# Neutron threshold for upset by elastic recoil: a wrong attempt and its repair

## Premises

A neutron strikes a copper nucleus in the first metal level of a FinFET SRAM. The recoil enters a fin and frees charge, which is collected on a storage node. Wanted: the least neutron energy that can flip the cell by this route.

- **Collision.** Single, elastic and nonrelativistic. The neutron has mass $m$, kinetic energy $E_n$ and momentum $p=\sqrt{2mE_n}$. The nucleus is free and initially at rest. Its mass is taken as $Am$, with $A\ge 1$ the mass number. Energies refer to the laboratory frame.
- **Charge.** All the recoil energy $E_R$ is taken as collected ionization. Each electron–hole pair costs the pair energy $w$ and delivers one elementary charge $e$ to the node. Fluctuations in the number of pairs are left out.
- **Upset.** The cell flips when the collected charge $Q$ reaches the critical charge $Q_c$.

The last two premises give

$$Q=\frac{eE_R}{w},\qquad Q\ge Q_c\iff E_R\ge E_0\equiv\frac{wQ_c}{e}. \tag{1}$$

The cell is a model, with an assumed $Q_c$ of 0.1 fC and an assumed $w$ of 3.6 eV. The copper nucleus has $A$ = 63. An upset then takes about 624 pairs, or a recoil energy $E_0$ of 2.25 keV. All thresholds below belong to this model cell.

## The wrong attempt

**This argument contains a false line, and its answer is wrong.**

- **W1.** The collision is elastic, so no kinetic energy is lost.
- **W2.** The recoil therefore carries the energy that the neutron brought: $E_R=E_n$.
- **W3.** By (1), the collected charge is $Q=eE_n/w$.
- **W4.** The cell flips when $E_n\ge wQ_c/e$.

**Wrong answer:** a neutron of 2.25 keV suffices to upset the cell through a copper recoil.

## The symptom

**The mass of the nucleus has dropped out.** W4 gives the same threshold for a proton, for copper and for an arbitrarily heavy target. A quick bound shows that this cannot hold. The neutron leaves with a momentum no larger in magnitude than $p$, so it hands over at most $2p$. Hence

$$E_R\le\frac{(2p)^2}{2Am}=\frac{4}{A}E_n .$$

This bound tends to zero as $A\to\infty$: a fixed wall returns the neutron and takes no energy. For copper the bound is 6.35% of $E_n$, whereas W2 claims all of it.

**Momentum does not balance.** If $E_R=E_n$, the neutron is left at rest, and the recoil must carry the whole initial momentum $p$. But a nucleus of energy $E_n$ has momentum

$$P=\sqrt{2AmE_n}=\sqrt{A}\,p .$$

For copper the attempt ends with 7.94 times the momentum it started with.

## The faulty line

The fault is **W2**. W1 is true, but it concerns the sum of the two kinetic energies,

$$E_n=E_n'+E_R ,$$

where $E_n'$ is the energy of the outgoing neutron. W2 silently sets $E_n'=0$. The share that each partner takes has to be found from momentum conservation, which the attempt never used. W3 and W4 inherit the fault. Equation (1) stands: it is a condition on the recoil energy.

## The mended derivation

Let $\mathbf p'$ be the outgoing neutron momentum, $\mathbf P$ the recoil momentum, and $\phi$ the angle between $\mathbf P$ and the incident momentum $\mathbf p$.

**Momentum.** From $\mathbf p'=\mathbf p-\mathbf P$,

$$p'^2=p^2-2pP\cos\phi+P^2 . \tag{2}$$

**Energy.**

$$\frac{p^2}{2m}=\frac{p'^2}{2m}+\frac{P^2}{2Am}. \tag{3}$$

Inserting (2) into (3) gives $P^2(1+1/A)=2pP\cos\phi$. The root $P=0$ means no scattering. The other root is

$$P=\frac{2A}{A+1}\,p\cos\phi,\qquad 0\le\phi<\frac{\pi}{2}. \tag{4}$$

**Recoil energy.** With $E_R=P^2/(2Am)$,

$$E_R=fE_n\cos^2\phi,\qquad f\equiv\frac{4{A}}{(A+1)^2}=1-\left(\frac{A-1}{A+1}\right)^2 . \tag{5}$$

The largest transfer is $fE_n$, reached in a head-on collision, $\phi=0$.

**Threshold.** An upset needs $E_R\ge E_0$, and (5) gives $E_R\le fE_n$. Under the stated premises the neutron can therefore upset the cell only if

$$\boxed{\,E_n\ge E_{\rm th}=\frac{(A+1)^2}{4{A}}\,\frac{wQ_c}{e}\,} \tag{6}$$

The condition is necessary but not sufficient. Above threshold the collision must also satisfy $\cos^2\phi\ge E_{\rm th}/E_n$.

**Checks.**

- For $A=1$, $f=1$ and (6) coincides with W4. By (5) this is the sole mass for which it does, so a check of the threshold on hydrogen would miss the slip.
- For $A\to\infty$, $f\to0$ and the threshold grows without bound, as the fixed wall requires.
- Head-on, the copper nucleus takes the momentum 1.969 $p$ forward and the neutron rebounds with 0.969 $p$. The net forward momentum is $p$.

**Incomplete collection.** Suppose that a fraction $\eta$ of the recoil energy, with $0<\eta\le1$, ends as collected ionization, the rest being spent in the metal, in the dielectric or on lattice motion. Then $Q=\eta eE_R/w$, and the threshold becomes $E_{\rm th}/\eta\ge E_{\rm th}$. Condition (6) thus remains necessary.

## Size of the error

### In the threshold

For copper, $f$ is 6.15%. The mended threshold is **36.5 keV**, against the wrong 2.25 keV. The attempt is too low by the factor

$$\frac{E_{\rm th}}{E_0}=\frac{(A+1)^2}{4{A}},$$

which is **16.3** and depends on neither of the assumed values $Q_c$ and $w$. The missing energy is

$$E_{\rm th}-E_0=\frac{(A-1)^2}{4{A}}\,E_0 ,$$

or 34.3 keV. By (5), this is the energy that the rebounding neutron keeps in a head-on collision at threshold.

A neutron at the wrong threshold frees at most the charge $fQ_c$. That is about 38 pairs of the 624 needed.

The same cell with different recoils:

| Recoil | $A$ | $f$ | $E_{\rm th}/E_0$ | $E_{\rm th}$ (keV) |
|---|---|---|---|---|
| Hydrogen | 1 | 1 | 1 | 2.25 |
| Silicon | 28 | 0.133 | 7.51 | 16.9 |
| Copper | 63 | 0.0615 | 16.3 | 36.5 |
| Copper, heavier isotope | 65 | 0.0597 | 16.8 | 37.6 |

The factor has the derivative $(A^2-1)/(4{A}^2)$ with respect to $A$, so the error grows with mass for $A>1$. Each nucleus has its own threshold: between 16.9 and 36.5 keV a silicon recoil can upset the model cell, while these copper recoils cannot.

### In the number of upsets

Counting upsets takes an angular distribution and a spectrum. Assume that scattering is isotropic in the centre-of-mass frame, with scattering angle $\theta$ in that frame.

The centre of mass moves at $V=p/[(A+1)m]$. In its frame the nucleus has speed $V$ before and after the collision. Afterwards the laboratory velocity of the nucleus has the component $V(1-\cos\theta)$ along the beam and a component of magnitude $V\sin\theta$ across it. Thus

$$E_R=AmV^2(1-\cos\theta)=fE_n\,\frac{1-\cos\theta}{2}.$$

Isotropy makes $\cos\theta$ uniform on $[-1,1]$, so $E_R$ is uniform between $0$ and $fE_n$. The fraction of collisions that upset the cell is

$$g(E_n)=1-\frac{E_{\rm th}}{E_n}\qquad(E_n\ge E_{\rm th}), \tag{7}$$

and zero below threshold. The wrong attempt has $g=1$ for every $E_n\ge E_0$.

Assume further an elastic cross-section independent of energy, and a flux per unit energy proportional to $1/E_n$, extending from below $E_0$ to an assumed cutoff $E_{\max}$ of 1 MeV. With a common constant $K$, the two counts of upsets by copper recoils are

$$N_{\rm wrong}=K\int_{E_0}^{E_{\max}}\frac{dE_n}{E_n}=K\ln\frac{E_{\max}}{E_0},$$

$$N=K\int_{E_{\rm th}}^{E_{\max}}g(E_n)\,\frac{dE_n}{E_n}=K\left[\ln\frac{E_{\max}}{E_{\rm th}}-1+\frac{E_{\rm th}}{E_{\max}}\right].$$

They come to 6.10 $K$ and 2.35 $K$. In this model the slip overcounts the upsets by a factor of **2.60**. The excess splits into two terms:

$$\frac{N_{\rm wrong}-N}{K}=\ln\frac1f+\left(1-\frac{E_{\rm th}}{E_{\max}}\right).$$

The first, 2.79, counts neutrons between $E_0$ and $E_{\rm th}$, which cannot upset the cell at any angle. The second, 0.963, counts collisions above threshold that are too glancing to deliver $Q_c$.

The neutron energy $E_n$ runs along a logarithmic axis up to $E_{\max}$ in the plot of the upset fraction $g$ for copper, with $Q_c$ = 0.1 fC and $w$ = 3.6 eV held fixed. The wrong attempt jumps to 1 at 2.25 keV, whereas (7) stays at zero up to 36.5 keV and then rises gradually toward 1. On this axis the areas under the two curves are proportional to $N_{\rm wrong}$ and $N$, so the two terms of the excess appear as the rectangle between $E_0$ and $E_{\rm th}$ and the narrowing gap between the curves above $E_{\rm th}$.

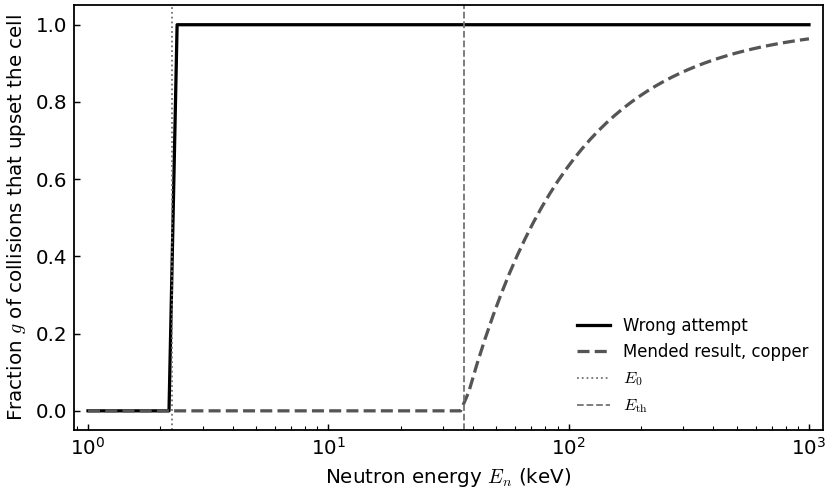

